# Thiele modulus for early precursor infiltration: margin comments

**On "the film".** Trimethylaluminium vapour infiltrates a model PMMA calibration film of thickness $h=$ 200 nm. The coordinate $x$ runs from the exposed surface, $x=0$, to an impermeable substrate, $x=h$. The number density of mobile precursor is $c(x,t)$, and that of free trapping sites is $s(x,t)$, initially $s_0$ everywhere. Each site binds one molecule irreversibly. The thickness and the diffusivity $D$ stay constant, and the vapour holds the density just inside the surface at $c_0$. Then

$$\frac{\partial c}{\partial t}=D\frac{\partial^2 c}{\partial x^2}-k_2 s c,\qquad \frac{\partial s}{\partial t}=-k_2 s c .$$

**On "first-order".** While the sites are unsaturated, $s$ is replaced by $s_0$, and trapping becomes first order in $c$ with the rate constant $k=k_2s_0$. The steady profile then obeys

$$D\,c''=k\,c,\qquad \kappa=\sqrt{k/D},$$

where a prime denotes $d/dx$ and $1/\kappa$ is a length. The model takes the assumed values $D=$ 10⁻¹⁰ cm²/s, $k=$ 1.5 s⁻¹, $c_0=$ 10¹⁸ cm⁻³ and $s_0=$ 10²¹ cm⁻³. All numerical results below belong to this model.

**On "uptake".** Uptake here means the number of molecules trapped per unit area and time,

$$U=k\int_0^h c\,dx .$$

A gradient-free film has $c=c_0$ at every depth and therefore $U_0=kc_0h$. The ratio $\eta=U/U_0$ is the mean of $c/c_0$ over the thickness. The same $\eta$ therefore multiplies the amount of mobile precursor dissolved in the film.

## Wrong attempt: the half-thickness formula

**This attempt is wrong, and so is its answer.** It treats the film as a slab and measures $z$ from the mid-plane. It sets $c=c_0$ at $z=\pm L$, with

$$L=\frac h2 .$$

The symmetric solution of the steady equation is $c=c_0\cosh(\kappa z)/\cosh(\kappa L)$. Averaging it over the slab gives

$$\eta_{\text{wrong}}=\frac{\tanh\phi_{\text{wrong}}}{\phi_{\text{wrong}}},\qquad \phi_{\text{wrong}}=\frac h2\sqrt{\frac kD}.$$

With the model's parameters the attempt finds $\phi_{\text{wrong}}=$ 1.22 and $\eta_{\text{wrong}}=$ 0.687. It concludes that the film traps precursor at 68.7 % of the gradient-free rate.

## The symptom: half the precursor has no source

**On the balance of molecules.** In a steady state, the molecules trapped per unit time must equal those that enter through the exposed surface. To test this, put $z=h/2-x$ and $\phi=\kappa h$ in the wrong profile:

$$c_{\text{wrong}}(x)=c_0\,\frac{\cosh[\phi(1/2-x/h)]}{\cosh(\phi/2)} .$$

The flux in the direction of increasing $x$ is $-Dc'$. At the exposed surface it is

$$-D\,c_{\text{wrong}}'(0)=\frac{Dc_0\phi}{h}\tanh\frac{\phi}{2}.$$

The trapping rate is the integral of the sink. With $kh=D\phi^2/h$ it becomes

$$k\int_0^h c_{\text{wrong}}\,dx=kc_0h\,\frac{\tanh(\phi/2)}{\phi/2}=2\,\frac{Dc_0\phi}{h}\tanh\frac{\phi}{2}.$$

The film traps twice what its surface admits.

**On where the other half comes from.** At $x=h$ the wrong profile has the slope $+(c_0\phi/h)\tanh(\phi/2)$. Its flux there is negative, so it points from the substrate into the film. Its magnitude equals the flux through the exposed surface. The attempt has made the impermeable substrate a second source of precursor.

## The faulty line

**On $L=h/2$.** The differential equation and its integration are sound. The fault is the length $L=h/2$, together with the condition $c=c_0$ that it places at the substrate. In the formula $\tanh(\kappa L)/(\kappa L)$, $L$ is the distance from an exposed face to the plane where the gradient vanishes. With both faces exposed equally, symmetry puts that plane at the centre. With an impermeable substrate, the plane is the substrate itself, so $L=h$.

**On the mirror image.** Reflect the film in its substrate. The even extension of $c$ has zero slope at the mirror plane, and it satisfies the same equation on both sides. The result is a slab of thickness $2h$ with both faces exposed. Half of that thickness is $h$. The half-thickness rule thus applies to the doubled slab, not to the film.

## The mended derivation

**On the choice of functions.** Write the general solution about the substrate, where one condition is a zero slope:

$$c(x)=A\cosh[\kappa(h-x)]+B\sinh[\kappa(h-x)].$$

Its slope at the substrate is $c'(h)=-\kappa B$. Impermeability requires $-Dc'(h)=0$, so $B=0$. The surface condition $c(0)=c_0$ gives $A=c_0/\cosh(\kappa h)$. Therefore

$$\boxed{\frac{c(x)}{c_0}=\frac{\cosh[\phi(1-x/h)]}{\cosh\phi},\qquad \phi=h\sqrt{\frac kD}}$$

**On the average.** With $y=1-x/h$,

$$\eta=\frac1h\int_0^h\frac{c}{c_0}\,dx=\frac{1}{\cosh\phi}\int_0^1\cosh(\phi y)\,dy,$$

and hence

$$\boxed{\eta=\frac{\tanh\phi}{\phi}}$$

**On the repaired balance.** The surface flux is now

$$-Dc'(0)=\frac{Dc_0\phi}{h}\tanh\phi=kc_0h\,\frac{\tanh\phi}{\phi}=U .$$

Every trapped molecule has entered through the exposed surface.

**On the two limits.** For small $\phi$, the expansion $\tanh\phi=\phi-\phi^3/3+\dots$ gives $\eta=1-\phi^2/3+\dots$, so the gradient-free result returns as $\phi\to0$. For large $\phi$, $\tanh\phi\to1$ and $U\to c_0\sqrt{kD}$. The thickness has dropped out: further depth adds no uptake in this limit. The wrong attempt tends to $2c_0\sqrt{kD}$, the supply of two exposed faces.

## The size of the error

**On the ratio of the two answers.** Put $u=\tanh(\phi/2)$. The double-angle formula is $\tanh\phi=2u/(1+u^2)$, so

$$\frac{\eta_{\text{wrong}}}{\eta}=\frac{2u}{\tanh\phi}=1+\tanh^2\frac{\phi}{2}.$$

The slip overstates uptake by the fraction $\tanh^2(\phi/2)$. This fraction rises with $\phi$ and stays below one. Since $\tanh(\phi/2)<\phi/2$ for positive $\phi$, it is also smaller than $\phi^2/4$, so a thin film conceals the slip.

Film thickness $h$ is varied in the plot of the two trapping rates, with $D=$ 10⁻¹⁰ cm²/s, $k=$ 1.5 s⁻¹ and $c_0=$ 10¹⁸ cm⁻³ held fixed. The curves nearly coincide for thin films and separate as $h$ grows. The mended rate levels off at $c_0\sqrt{kD}$, the wrong one at twice that value.

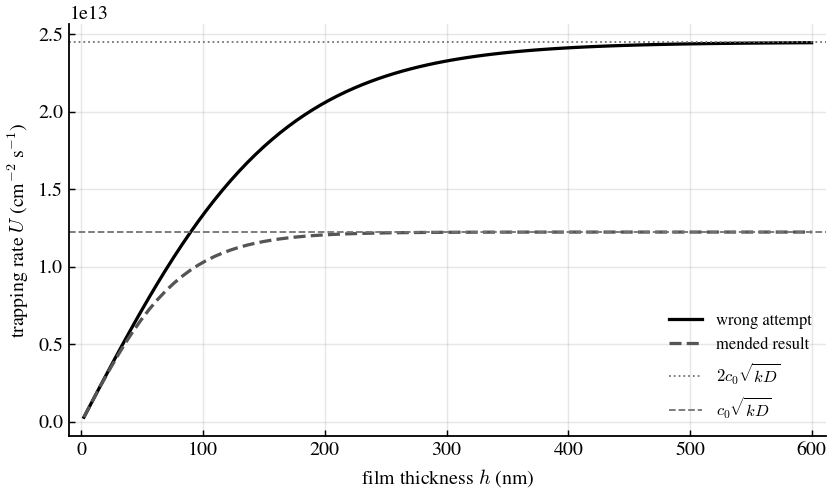

For the 200 nm model film:

| Quantity | Wrong attempt | Mended result |
|---|---:|---:|
| Thiele modulus | 1.22 | 2.45 |
| Uptake relative to gradient-free film | 0.687 | 0.402 |
| Trapping rate, cm⁻² s⁻¹ | 2.06 × 10¹³ | 1.21 × 10¹³ |
| $c/c_0$ at the substrate | 1 | 0.171 |

The wrong uptake is 1.71 times the mended one, an overstatement of 70.7 %.

**On calibration.** Suppose that $\eta$ is measured and $k/D$ is sought. The function $\tanh y/y$ decreases for $y>0$, because its derivative is $(2y-\sinh2y)/(2y^2\cosh^2y)$ and $\sinh2y>2y$. Each $\eta$ between 0 and 1 thus fixes one modulus. The wrong formula assigns that modulus to $h/2$ instead of $h$, so it returns $2\kappa$ in place of $\kappa$ and $4k/D$ in place of $k/D$. If $k$ is known separately, the inferred diffusivity is $D/4$, here 2.50 × 10⁻¹¹ cm²/s.

**On a series of thicknesses.** Insert the misread value $2\kappa$ into the wrong formula for any thickness:

$$\frac{\tanh(2\kappa h/2)}{2\kappa h/2}=\frac{\tanh(\kappa h)}{\kappa h}.$$

The two errors cancel at every $h$. A fit of $\eta$ against thickness therefore cannot expose the slip when $k/D$ is free. An independent value of $k/D$ can.

**On transfer to a block copolymer.** Consider a patterned film of thickness 40 nm whose PMMA domains run straight from the exposed surface to an impermeable substrate. Assume that they have the same $k$ and $D$ as the calibration film and exchange no precursor with their neighbours. The one-dimensional equation then holds along each domain, and the mended formula gives $\eta=$ 0.927. The same formula with the misread $2\kappa$ gives 0.769. The calibration slip now understates uptake, because the cancelling second error is absent.

## When "early" and "steady" hold together

**On the upper time limit.** The density $c$ starts at zero, is held at $c_0$ at the surface, and has a sink but no source inside. By the maximum principle, $0\le c\le c_0$. The site equation then gives $s\ge s_0e^{-k_2c_0t}$, so the occupied fraction obeys

$$1-\frac{s}{s_0}\le 1-e^{-kc_0t/s_0}\le\frac{kc_0t}{s_0}.$$

After an exposure of 5 s, this bound is 0.750 % in the model film.

**On the lower time limit.** Hold $s$ at $s_0$ and let $v$ be the steady profile minus $c(x,t)$. It obeys $\partial v/\partial t=D\,\partial^2v/\partial x^2-kv$, with $v=0$ at the surface and zero slope at the substrate. Its modes are $\sin(q_nx)$, with

$$q_n=\frac{(n+1/2)\pi}{h},\qquad \lambda_n=k+Dq_n^2,\qquad n=0,1,2,\dots$$

where $\lambda_n$ is the decay rate. Projecting the initial difference, which is the steady profile itself, onto these modes gives the fraction of the steady uptake rate still missing at time $t$:

$$f(t)=\frac1\eta\sum_{n=0}^{\infty}\frac{2\,e^{-\lambda_nt}}{\phi^2+(n+1/2)^2\pi^2}.$$

All weights are positive. They sum to one, because the film starts empty and $f(0)=1$. Since $\lambda_0$ is the smallest decay rate, $f(t)\le e^{-\lambda_0t}$. After 5 s the bound is 2.53 × 10⁻⁵.

**On the window between them.** The steady profile forms on the time scale $1/\lambda_0$, and sites fill no faster than on the scale $s_0/(kc_0)$. The ratio of the first time to the second is $kc_0/(s_0\lambda_0)$, which is less than $c_0/s_0$ because $\lambda_0>k$. A low density of mobile precursor relative to sites, $c_0\ll s_0$, therefore opens a window in which the film is both steady and unsaturated.